\section{Top-to-bottom recess ratio in a layered stack}

A trench cut through alternating tungsten and oxide layers is filled with an oxidising acid. The oxidant enters at the mouth and is consumed by the tungsten on both walls. Its concentration therefore falls with depth, and the lower tungsten layers recess more slowly than the upper ones. This page derives the ratio of the two rates,
\begin{equation}
\frac{v_{\text{bottom}}}{v_{\text{top}}}=\frac{1}{\cosh P},\qquad
P^2=\frac{2fkH^2}{Dw}.
\label{eq:result}
\end{equation}
Here $w$ is the trench width, $H$ its depth, $f$ the fraction of the wall height taken up by tungsten, $D$ the diffusion coefficient of the oxidant and $k$ its surface rate constant, a velocity. The inverse ratio, top over bottom, is $\cosh P$.

\subsection{Premises and conventions}

The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=H$. The coordinate $x$ runs across the trench, with the walls at $x=\pm w/2$. Nothing varies along the length of the trench.

\begin{enumerate}
\item \textbf{Transport.} The liquid is at rest, and the oxidant moves by diffusion with constant $D$.
\item \textbf{Reaction.} A tungsten face consumes oxidant at the rate $kc$ per unit area, where $c$ is the concentration at that face. The other components of the acid and the dissolved products leave $k$ unchanged. The oxide and the floor are inert.
\item \textbf{Recess.} Each unit amount of oxidant consumed removes a volume $\gamma$ of tungsten. The recess depth $r$ obeys $dr/dt=\gamma kc$.
\item \textbf{Mouth.} The concentration at $z=0$ is held at $c_0$.
\item \textbf{Early times.} The recess is shallow compared with $w$ and with the thickness of a tungsten layer, so the reacting faces are taken to lie in the planes $x=\pm w/2$.
\item \textbf{Narrow trench.} At each height the concentration at the wall is taken equal to its mean over the width. The parameter that controls this step is derived below.
\item \textbf{Many layers.} Both walls carry the same periodic pattern, with a period that is short compared with $H$ and with $H/P$. The result for a finite number of layers is also derived below.
\end{enumerate}

\subsection{Oxidant balance at one height}

Inside the liquid, Fick's second law reads
\begin{equation}
\frac{\partial c}{\partial t}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}\right).
\end{equation}
Integrate over $x$ from $-w/2$ to $w/2$ and write $\bar c(z,t)$ for the mean over the width:
\begin{equation}
w\frac{\partial\bar c}{\partial t}=Dw\frac{\partial^2\bar c}{\partial z^2}
+D\left[\frac{\partial c}{\partial x}\right]_{-w/2}^{w/2}.
\label{eq:mean}
\end{equation}
At a tungsten face the diffusive flux into the wall equals the consumption. On the right wall this gives $-D\,\partial c/\partial x=kc$, and on the left wall $+D\,\partial c/\partial x=kc$. The last term of \eqref{eq:mean} is then $-2kc$, one $kc$ for each wall. At an oxide face the flux vanishes, and so does the term.

By premise 6 the wall value of $c$ may be replaced by $\bar c$. The bar is dropped from here on. Let $\phi(z)$ be 1 at the height of a tungsten layer and 0 at the height of an oxide layer. Then
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}-\frac{2k\phi(z)}{w}\,c.
\label{eq:layered}
\end{equation}

By premise 7 the period is short compared with both $H$ and $H/P$. The concentration then changes little over one period, so the sink may be averaged over a period at fixed $c$. The mean of $\phi$ is $f$, and
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}-\frac{2fk}{w}\,c.
\label{eq:smooth}
\end{equation}

\subsection{Steady profile and rate ratio}

In the steady state the left side of \eqref{eq:smooth} is zero. Dividing by $D$ and using the definition of $P$ in \eqref{eq:result} gives
\begin{equation}
\frac{d^2c}{dz^2}=\frac{2fk}{Dw}\,c=\frac{P^2}{H^2}\,c.
\label{eq:ode}
\end{equation}
The general solution, written around the floor, is
\begin{equation}
c(z)=A\cosh\frac{P(H-z)}{H}+B\sinh\frac{P(H-z)}{H}.
\end{equation}
The inert floor demands $dc/dz=0$ at $z=H$. The slope there is $-BP/H$, so $B=0$. The mouth demands $c(0)=c_0$, so $A=c_0/\cosh P$. Hence
\begin{equation}
c_{\text{s}}(z)=c_0\,\frac{\cosh\left[P(1-z/H)\right]}{\cosh P}.
\label{eq:profile}
\end{equation}
The recess rate is $\gamma kc$, and $\gamma$ and $k$ are the same for all tungsten layers. The ratio of the rates is therefore the ratio of the concentrations, $c_{\text{s}}(H)/c_{\text{s}}(0)=1/\cosh P$. This is \eqref{eq:result}.

A balance over the whole trench confirms the profile. The oxidant entering through the mouth, per unit length of trench, is
\begin{equation}
-Dw\left.\frac{dc_{\text{s}}}{dz}\right|_{0}=\frac{Dwc_0}{H}\,P\tanh P.
\end{equation}
The oxidant consumed on both walls is
\begin{equation}
2fk\int_0^Hc_{\text{s}}\,dz=2fkc_0H\,\frac{\tanh P}{P}.
\end{equation}
The two agree because $2fkH=P^2Dw/H$. The same relation gives the meaning of $P^2$: it is the consumption $2fkHc_0$ that the walls would show at the full mouth concentration, divided by the diffusive supply $Dwc_0/H$ for a linear drop from $c_0$ to zero over the depth.

Two limits follow from the form
\begin{equation}
\frac{1}{\cosh P}=\frac{2e^{-P}}{1+e^{-2P}}.
\end{equation}
For small $P$ the ratio is $1-P^2/2$ to second order, so the loss at the bottom grows as $H^2$. For large $P$ it tends to $2e^{-P}$, and the bottom rate falls exponentially with depth.

\subsection{From rates to recess depths}

A recess depth is a rate integrated over time, and the steady profile needs time to form. Suppose that the trench is at first filled with liquid free of oxidant, and that the mouth is brought to $c_0$ at $t=0$. The deficit $u=c_{\text{s}}-c$ obeys \eqref{eq:smooth}, with $u=0$ at the mouth, zero slope at the floor and the initial value $u=c_{\text{s}}$. Its modes are $\sin[(n+\tfrac12)\pi z/H]$ with $n=0,1,2,\dots$, and insertion in \eqref{eq:smooth} gives their decay rates
\begin{equation}
\lambda_n=\frac{D}{H^2}\left[\left(n+\tfrac12\right)^2\pi^2+P^2\right].
\end{equation}
All of them are positive. The deficit dies out, and its time integral $G(z)=\int_0^\infty u\,dt$ exists. Integrating the equation for $u$ over all times gives
\begin{equation}
\frac{d^2G}{dz^2}-\frac{P^2}{H^2}G=-\frac{c_{\text{s}}(z)}{D},\qquad G(0)=0,\qquad G'(H)=0.
\end{equation}
With $\eta=1-z/H$ the solution is
\begin{equation}
G=\frac{c_0H^2}{D}\;\frac{\tanh P\cosh P\eta-\eta\sinh P\eta}{2P\cosh P}.
\end{equation}
To check it, note that $\cosh P\eta$ solves the equation without its right side. The second derivative of $\eta\sinh P\eta$ is $2P\cosh P\eta+P^2\eta\sinh P\eta$, whose first term supplies the right side. The bracket vanishes at the mouth, $\eta=1$, and its slope vanishes at the floor, $\eta=0$.

At the floor, $G(H)=\tau\,c_{\text{s}}(H)$ with
\begin{equation}
\tau=\frac{H^2}{D}\,\frac{\tanh P}{2P}.
\label{eq:lag}
\end{equation}
Let $v_0=\gamma kc_0$ be the recess rate at the mouth. Once the modes have decayed, the depths are
\begin{equation}
r_{\text{top}}=v_0t,\qquad
r_{\text{bottom}}=\frac{v_0}{\cosh P}\,(t-\tau),
\label{eq:depths}
\end{equation}
and their ratio is
\begin{equation}
\frac{r_{\text{bottom}}}{r_{\text{top}}}=\frac{1}{\cosh P}\left(1-\frac{\tau}{t}\right).
\end{equation}
Once the modes have decayed, the bottom depth is the same as if the recess had started late by $\tau$ and had run at its steady rate since then. The ratio of depths equals the ratio of rates when $t\gg\tau$. The word ``early'' thus has two sides: the time is long compared with $\tau$, and short enough that the recess is still shallow.

\subsection{A finite number of layers}

The smoothing that led to \eqref{eq:smooth} can be avoided in the steady state. Let the tungsten layers have thickness $a$ and the oxide layers thickness $b$, with period $p=a+b$ and $f=a/p$. The stack has $N$ periods, $H=Np$, and begins and ends with half an oxide layer. Let $y=H-z$ be the height above the floor. With $\kappa^2=2k/(Dw)$, equation \eqref{eq:layered} becomes $c''=\kappa^2c$ beside tungsten and $c''=0$ beside oxide.

The pair $(c,c')$ is carried upward across a tungsten layer and across an oxide layer by the matrices
\begin{equation}
M_{\text{W}}=\begin{pmatrix}\cosh\kappa a&\kappa^{-1}\sinh\kappa a\\ \kappa\sinh\kappa a&\cosh\kappa a\end{pmatrix},\qquad
M_{\text{ox}}=\begin{pmatrix}1&b\\0&1\end{pmatrix}.
\end{equation}
Both have determinant 1, and so has the matrix $T$ for a full period. Half the trace of $T$ defines $\mu$:
\begin{equation}
\cosh\mu p=\tfrac12\operatorname{tr}(M_{\text{ox}}M_{\text{W}})=\cosh\kappa a+\frac{\kappa b}{2}\sinh\kappa a.
\label{eq:mu}
\end{equation}
Starting the period at another height changes $T$ by a similarity transformation, which keeps the trace. The Cayley--Hamilton theorem for a $2\times2$ matrix of determinant 1 states $T^2=(\operatorname{tr}T)\,T-1$. Applied to the pair at height $y-p$, its first component reads
\begin{equation}
c(y+p)+c(y-p)=2\cosh(\mu p)\,c(y).
\end{equation}

Number the tungsten layers $m=1,\dots,N$ from the floor upward, and let $s_m$ be the mean concentration beside layer $m$. Averaging the last equation over a layer gives $s_{m+1}+s_{m-1}=2\cosh(\mu p)\,s_m$. The floor has zero slope, so the solution can be continued below it as a mirror image. The two half oxide layers that meet at the floor form a whole one, and the pattern stays periodic. Layer 0 is the image of layer 1, hence $s_0=s_1$. The addition theorem for $\cosh$ shows that
\begin{equation}
s_m\propto\cosh\left[\left(m-\tfrac12\right)\mu p\right]
\end{equation}
satisfies both the recurrence and $s_0=s_1$, and these two fix the sequence up to a factor. The ratio between the lowest and the highest tungsten layer is
\begin{equation}
\frac{s_1}{s_N}=\frac{\cosh(\mu p/2)}{\cosh\left[(N-\frac12)\mu p\right]}.
\label{eq:finite}
\end{equation}

Now let $N$ grow at fixed $H$ and $f$, so that $p\to0$. To second order in $p$, the two sides of \eqref{eq:mu} give
\begin{equation}
\frac{\mu^2p^2}{2}=\frac{\kappa^2a^2}{2}+\frac{\kappa^2ab}{2}=\frac{\kappa^2ap}{2},
\end{equation}
and therefore $\mu^2\to f\kappa^2=2fk/(Dw)$. Then $N\mu p=\mu H\to P$ and $\mu p\to0$, and \eqref{eq:finite} tends to $1/\cosh P$. This justifies the averaging of the sink and its factor $f$.

\subsection{Concentration drop across the width}

Premise 6 can be tested on a wall with the uniform rate constant $fk$. The function
\begin{equation}
c(x,z)\propto\cos(qx)\,\cosh[q(H-z)]
\end{equation}
satisfies the steady diffusion equation in two dimensions and has no flux through the floor. With $\theta=qw/2$, the wall condition $-D\,\partial c/\partial x=fkc$ at $x=w/2$ becomes
\begin{equation}
\theta\tan\theta=\beta,\qquad\beta=\frac{fkw}{2D}.
\label{eq:theta}
\end{equation}
Take the root with $0<\theta<\pi/2$, for which $c$ is positive across the whole width. If the mouth is held at the profile $\cos qx$, the wall concentrations at floor and mouth have the ratio $1/\cosh(qH)$. Since $P^2=4\beta H^2/w^2$,
\begin{equation}
\frac{(qH)^2}{P^2}=\frac{\theta^2}{\beta}=\frac{\theta}{\tan\theta}.
\end{equation}
This quotient tends to 1 as $\beta\to0$, so $\beta\ll1$ is the condition for a narrow trench. The quotient is below 1 for $\theta$ in the stated interval. For this mouth profile the width average thus gives a bottom-to-top ratio that is slightly too low when $\beta$ is small.

\subsection{Numerical illustration: tungsten recess between oxide layers}

Consider a model stack of 128 periods, with tungsten layers of 30 nm and oxide layers of 25 nm, opened by a trench of width 200 nm. The depth is $H=$ 7040 nm and the tungsten fraction is $f=$ 0.545. The oxidant has an assumed diffusion coefficient $D=$ 10⁻⁹ m$^2$/s and an assumed surface rate constant $k=$ 5000 nm/s. The results below belong to this model.

From \eqref{eq:result},
\begin{center}
$P^2=$ 1.35,\quad $P=$ 1.16,\quad $1/\cosh P=$ 0.570.
\end{center}
The floor rate is 57.0\% of the mouth rate. Equation \eqref{eq:finite} gives 0.572 for the lowest and highest tungsten layers. This value is larger, since the centres of these layers lie inside the stack, half a period away from floor and mouth.

For the width, $\beta=$ 2.73 × 10⁻⁴. The root of \eqref{eq:theta} raises the bottom-to-top ratio by a fraction 4.3 × 10⁻⁵ of its value.

The depths need one more parameter, the product $\gamma c_0$, assumed to be 5 × 10⁻⁵. The mouth rate is then $v_0=$ 0.250 nm/s. The lag \eqref{eq:lag} is $\tau=$ 0.0175 s, less than a hundredth of the etch time of 10 s. The slowest mode has $\lambda_0t=$ 771, so the transient has died out and \eqref{eq:depths} applies:
\begin{center}
$r_{\text{top}}=$ 2.50 nm,\qquad $r_{\text{bottom}}=$ 1.42 nm.
\end{center}
The top recess is less than a tenth of the tungsten layer thickness, in line with premise 5.

Suppose that the floor rate has to reach a fraction 0.9 of the mouth rate in the same trench. Solving \eqref{eq:result} for $k$ gives
\begin{equation}
k=\frac{Dw}{2fH^2}\left[\operatorname{arcosh}\frac{v_{\text{top}}}{v_{\text{bottom}}}\right]^2,
\end{equation}
which is 807 nm/s here. At unchanged $\gamma c_0$ the mouth rate falls in proportion to $k$, and the same top recess takes 61.9 s instead of 10 s.

The surface rate constant $k$ is varied in the plot of the rate ratio $1/\cosh P$ for stacks of 64, 128 and 256 periods, with tungsten layers of 30 nm, oxide layers of 25 nm, $w=$ 200 nm and $D=$ 10⁻⁹ m$^2$/s held fixed. The ratio falls from near 1 towards zero as $k$ grows, and the curve for 128 periods meets the required ratio of 0.9 at the value of $k$ just found. Each doubling of the depth shifts the curve to a $k$ four times smaller.

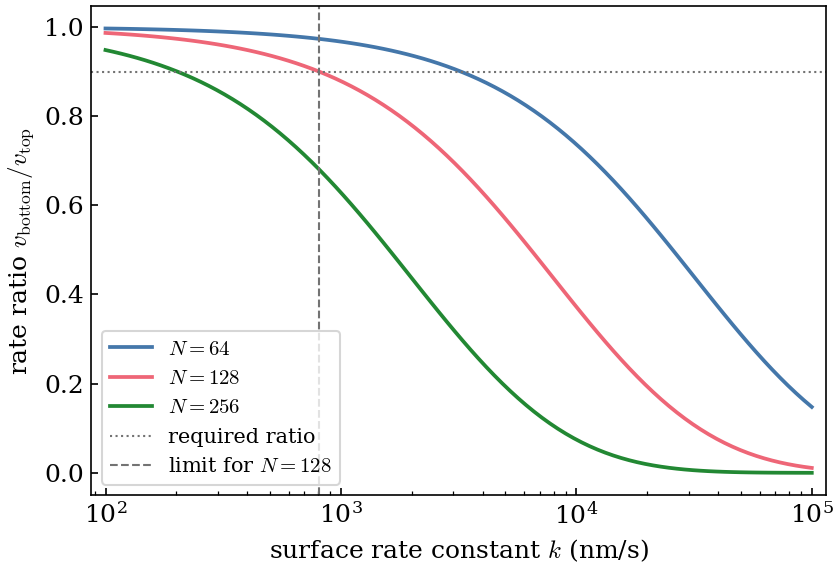

